\textbf{Question: Silane or disilane for n-type GaAs: how strongly does the doping follow the wafer temperature?}

I want to compare silane (SiH$_4$) and disilane (Si$_2$H$_6$) as silicon sources for a model GaAs layer grown from trimethylgallium between $600$ and $750\,^\circ$C. The partial pressures in the gas stream above the boundary layer are $p_{\rm III}=1$ Pa for trimethylgallium and $p_S=5 \times 10^{-4}$ Pa for silane. Gallium incorporation is transport limited.

All the following parameters are assumed. The layer has $N_{\rm III}=2.2 \times 10^{22}\ \mathrm{cm^{-3}}$ group-III sites. The coefficients $h$ (mass transfer) and $k$ (first-order surface decomposition) both give a flux of molecules per unit pressure, in $\mathrm{cm^{-2}\,s^{-1}\,Pa^{-1}}$:

\begin{equation}
\begin{array}{lccc}
\text{source} & h & k \text{ at } T_0 & E \\ \hline
\text{trimethylgallium} & 2 \times 10^{15} & - & - \\
\text{silane} & 4 \times 10^{15} & 2 \times 10^{14} & 1.6\ \mathrm{eV} \\
\text{disilane} & 3 \times 10^{15} & 2 \times 10^{17} & 0.5\ \mathrm{eV}
\end{array}
\end{equation}

Here $T_0=973.15$ K, which is $700\,^\circ$C, and $E$ is the activation energy of $k$. I take every $h$ as independent of temperature.

\begin{enumerate}
\item What silicon concentration $N$ does silane give at $600$, $650$, $700$ and $750\,^\circ$C?
\item Which disilane pressure $p_D$ gives the same $N$ at $T_0$, and what happens to $N$ at the other temperatures if I keep that pressure?
\item By how much does $N$ change for each source if the wafer is $5$ K hotter than $T_0$?
\end{enumerate}

\textbf{Answer}

Treat transport and decomposition as two resistances in series, then divide the silicon flux by the growth rate. I assume a steady state, decomposition on the wafer only, and incorporation of every released Si atom on a group-III site. $N$ is therefore the silicon concentration; the electron concentration would need a further model of ionisation and compensation.

\textbf{1. The flux of decomposing molecules}

Let $p$ be the dopant pressure in the gas stream and $p_w$ its pressure at the wafer. The flux $J$ that crosses the boundary layer equals the flux that decomposes:

\begin{equation}
J=h\,(p-p_w)=k\,p_w .
\end{equation}

The second equality gives $p_w=hp/(h+k)$, so

\begin{equation}
J=Kp,\qquad \frac1K=\frac1h+\frac1k .
\end{equation}

For $k\gg h$ this tends to $J=hp$, the transport limit. For $k\ll h$ it tends to $J=kp$, the pyrolysis limit.

\textbf{2. From flux to doping}

Each trimethylgallium molecule brings one Ga atom, and in the transport limit the Ga flux is $h_{\rm III}p_{\rm III}$. The layer thus grows at the rate

\begin{equation}
G=\frac{h_{\rm III}p_{\rm III}}{N_{\rm III}}=0.909\ \mathrm{nm\,s^{-1}} .
\end{equation}

A dopant molecule with $\nu$ silicon atoms supplies the atomic flux $\nu J$. Hence $N=\nu J/G$, or

\begin{equation}
N=\frac{\nu\,N_{\rm III}\,p}{\left(\dfrac1h+\dfrac1k\right)h_{\rm III}\,p_{\rm III}},
\qquad \nu=1\ (\mathrm{SiH_4}),\quad \nu=2\ (\mathrm{Si_2H_6}).
\end{equation}

The factor $\nu$ stands outside the resistances because $h$ and $k$ count molecules.

This growth rate leaves out the sites filled by silicon itself. With $x=\nu J/(h_{\rm III}p_{\rm III})$, the full site count gives $N=N_{\rm III}\,x/(1+x)$, so the formula above is too high by the factor $1+x$. The largest $x$ in the table below is $1.1 \times 10^{-4}$.

\textbf{3. Silane}

The decomposition coefficient at temperature $T$ is

\begin{equation}
k(T)=k(T_0)\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right].
\end{equation}

At $T_0$ the series sum gives

\begin{equation}
K_S=\left(\frac1{4 \times 10^{15}}+\frac1{2 \times 10^{14}}\right)^{-1}\mathrm{cm^{-2}\,s^{-1}\,Pa^{-1}}
=1.90 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}\,Pa^{-1}},
\end{equation}

and the silicon flux is $K_Sp_S=9.52 \times 10^{10}\ \mathrm{cm^{-2}\,s^{-1}}$. Division by $G$ yields

\begin{equation}
N_S(T_0)=\frac{K_Sp_S}{G}=1.05 \times 10^{18}\ \mathrm{cm^{-3}} .
\end{equation}

The other temperatures follow in the same way and are listed below.

\textbf{4. Disilane at matched doping}

Setting $2K_Dp_D=K_Sp_S$ at $T_0$, with $K_D=2.96 \times 10^{15}\ \mathrm{cm^{-2}\,s^{-1}\,Pa^{-1}}$, gives

\begin{equation}
p_D=\frac{K_S}{2K_D}\,p_S=1.61 \times 10^{-5}\ \mathrm{Pa} .
\end{equation}

The silane pressure is $31.0$ times as large. With both pressures held fixed, the concentrations are:

\begin{equation}
\begin{array}{ccccc}
T\ (^\circ\mathrm{C}) & k_S/h_S & N_S\ (\mathrm{cm^{-3}}) & k_D/h_D & N_D\ (\mathrm{cm^{-3}}) \\ \hline
600 & 0.00562 & 1.23 \times 10^{17} & 33.7 & 1.033 \times 10^{18} \\
650 & 0.0178 & 3.85 \times 10^{17} & 48.3 & 1.042 \times 10^{18} \\
700 & 0.0500 & 1.05 \times 10^{18} & 66.7 & 1.048 \times 10^{18} \\
750 & 0.127 & 2.48 \times 10^{18} & 89.2 & 1.052 \times 10^{18}
\end{array}
\end{equation}

From the lowest to the highest temperature, silane doping rises by a factor of $20.2$, while disilane doping rises by $1.8$\,\%.

The comparison at matched doping is plotted as $N$ against wafer temperature, with $p_S=5 \times 10^{-4}$ Pa, $p_D=1.61 \times 10^{-5}$ Pa and $p_{\rm III}=1$ Pa held fixed. The curves cross at $T_0$, where the doping was matched. Silane climbs ever more steeply through this point, while disilane stays almost level.

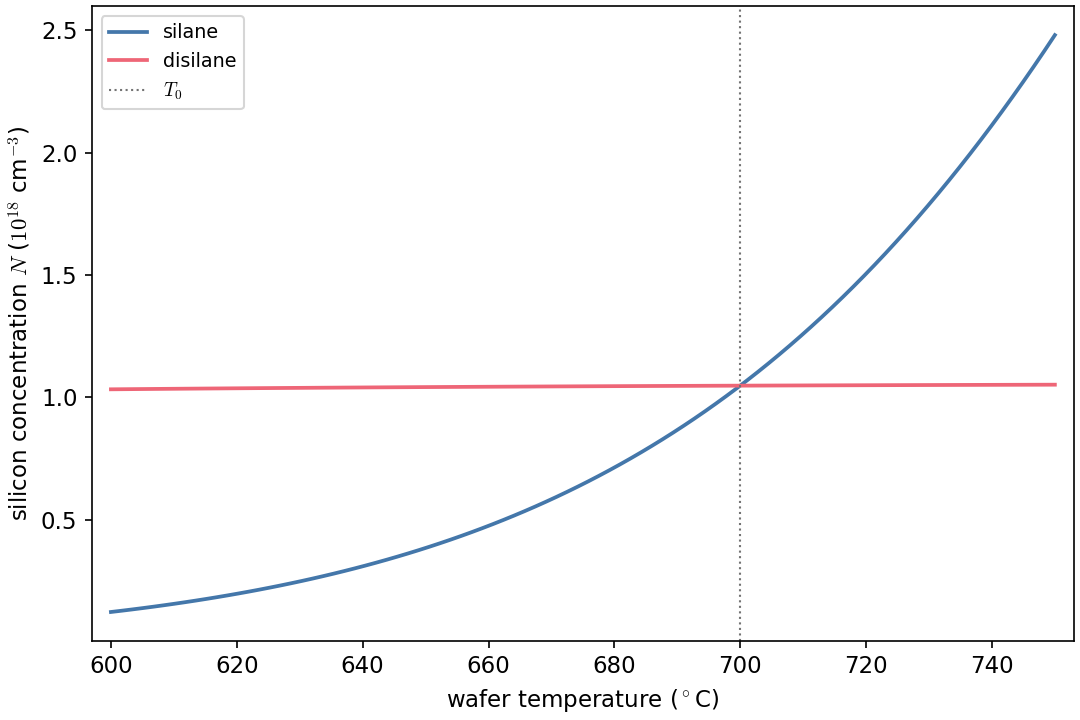

\textbf{5. Why the two sources differ}

In this model $N$ depends on temperature through $k$ alone. Differentiating $\ln K=-\ln(1/h+1/k)$ gives $d\ln K/d\ln k=h/(h+k)$, and the Arrhenius law gives $d\ln k/dT=E/(k_BT^2)$. The apparent activation energy of the doping is therefore

\begin{equation}
E_{\rm app}\equiv k_BT^2\,\frac{d\ln N}{dT}=E\,\frac{h}{h+k} .
\end{equation}

The intrinsic energy is weighted by the share of the total resistance that belongs to decomposition. At $T_0$ this is $1.52$ eV for silane and $7.39$ meV for disilane.

The two resistances are equal where $k=h$, which happens at

\begin{equation}
T_\times=\left[\frac1{T_0}-\frac{k_B}{E}\ln\frac{h}{k(T_0)}\right]^{-1}.
\end{equation}

For silane $T_\times=1150$ K ($881\,^\circ$C), above your range, so decomposition is the larger resistance throughout. For disilane $T_\times=571$ K ($298\,^\circ$C), below your range, so transport is the larger resistance throughout.

\textbf{6. A wafer that is too hot}

Pressures and mass-transfer coefficients cancel from the ratio except for the $h$ inside $K$:

\begin{equation}
\frac{N(T_0+\Delta T)}{N(T_0)}=\frac{K(T_0+\Delta T)}{K(T_0)} .
\end{equation}

For $\Delta T=5$ K the doping rises by $9.71$\,\% with silane and by $0.044$\,\% with disilane.

\textbf{Result.} With your assumed parameters, silane gives $1.23 \times 10^{17}$ to $2.48 \times 10^{18}\ \mathrm{cm^{-3}}$ across the range. Disilane at $1.61 \times 10^{-5}$ Pa matches it at $700\,^\circ$C and is far less sensitive to wafer temperature. Its doping is set by transport, so $h_D/h_{\rm III}$ and $p_D/p_{\rm III}$ are the ratios to control.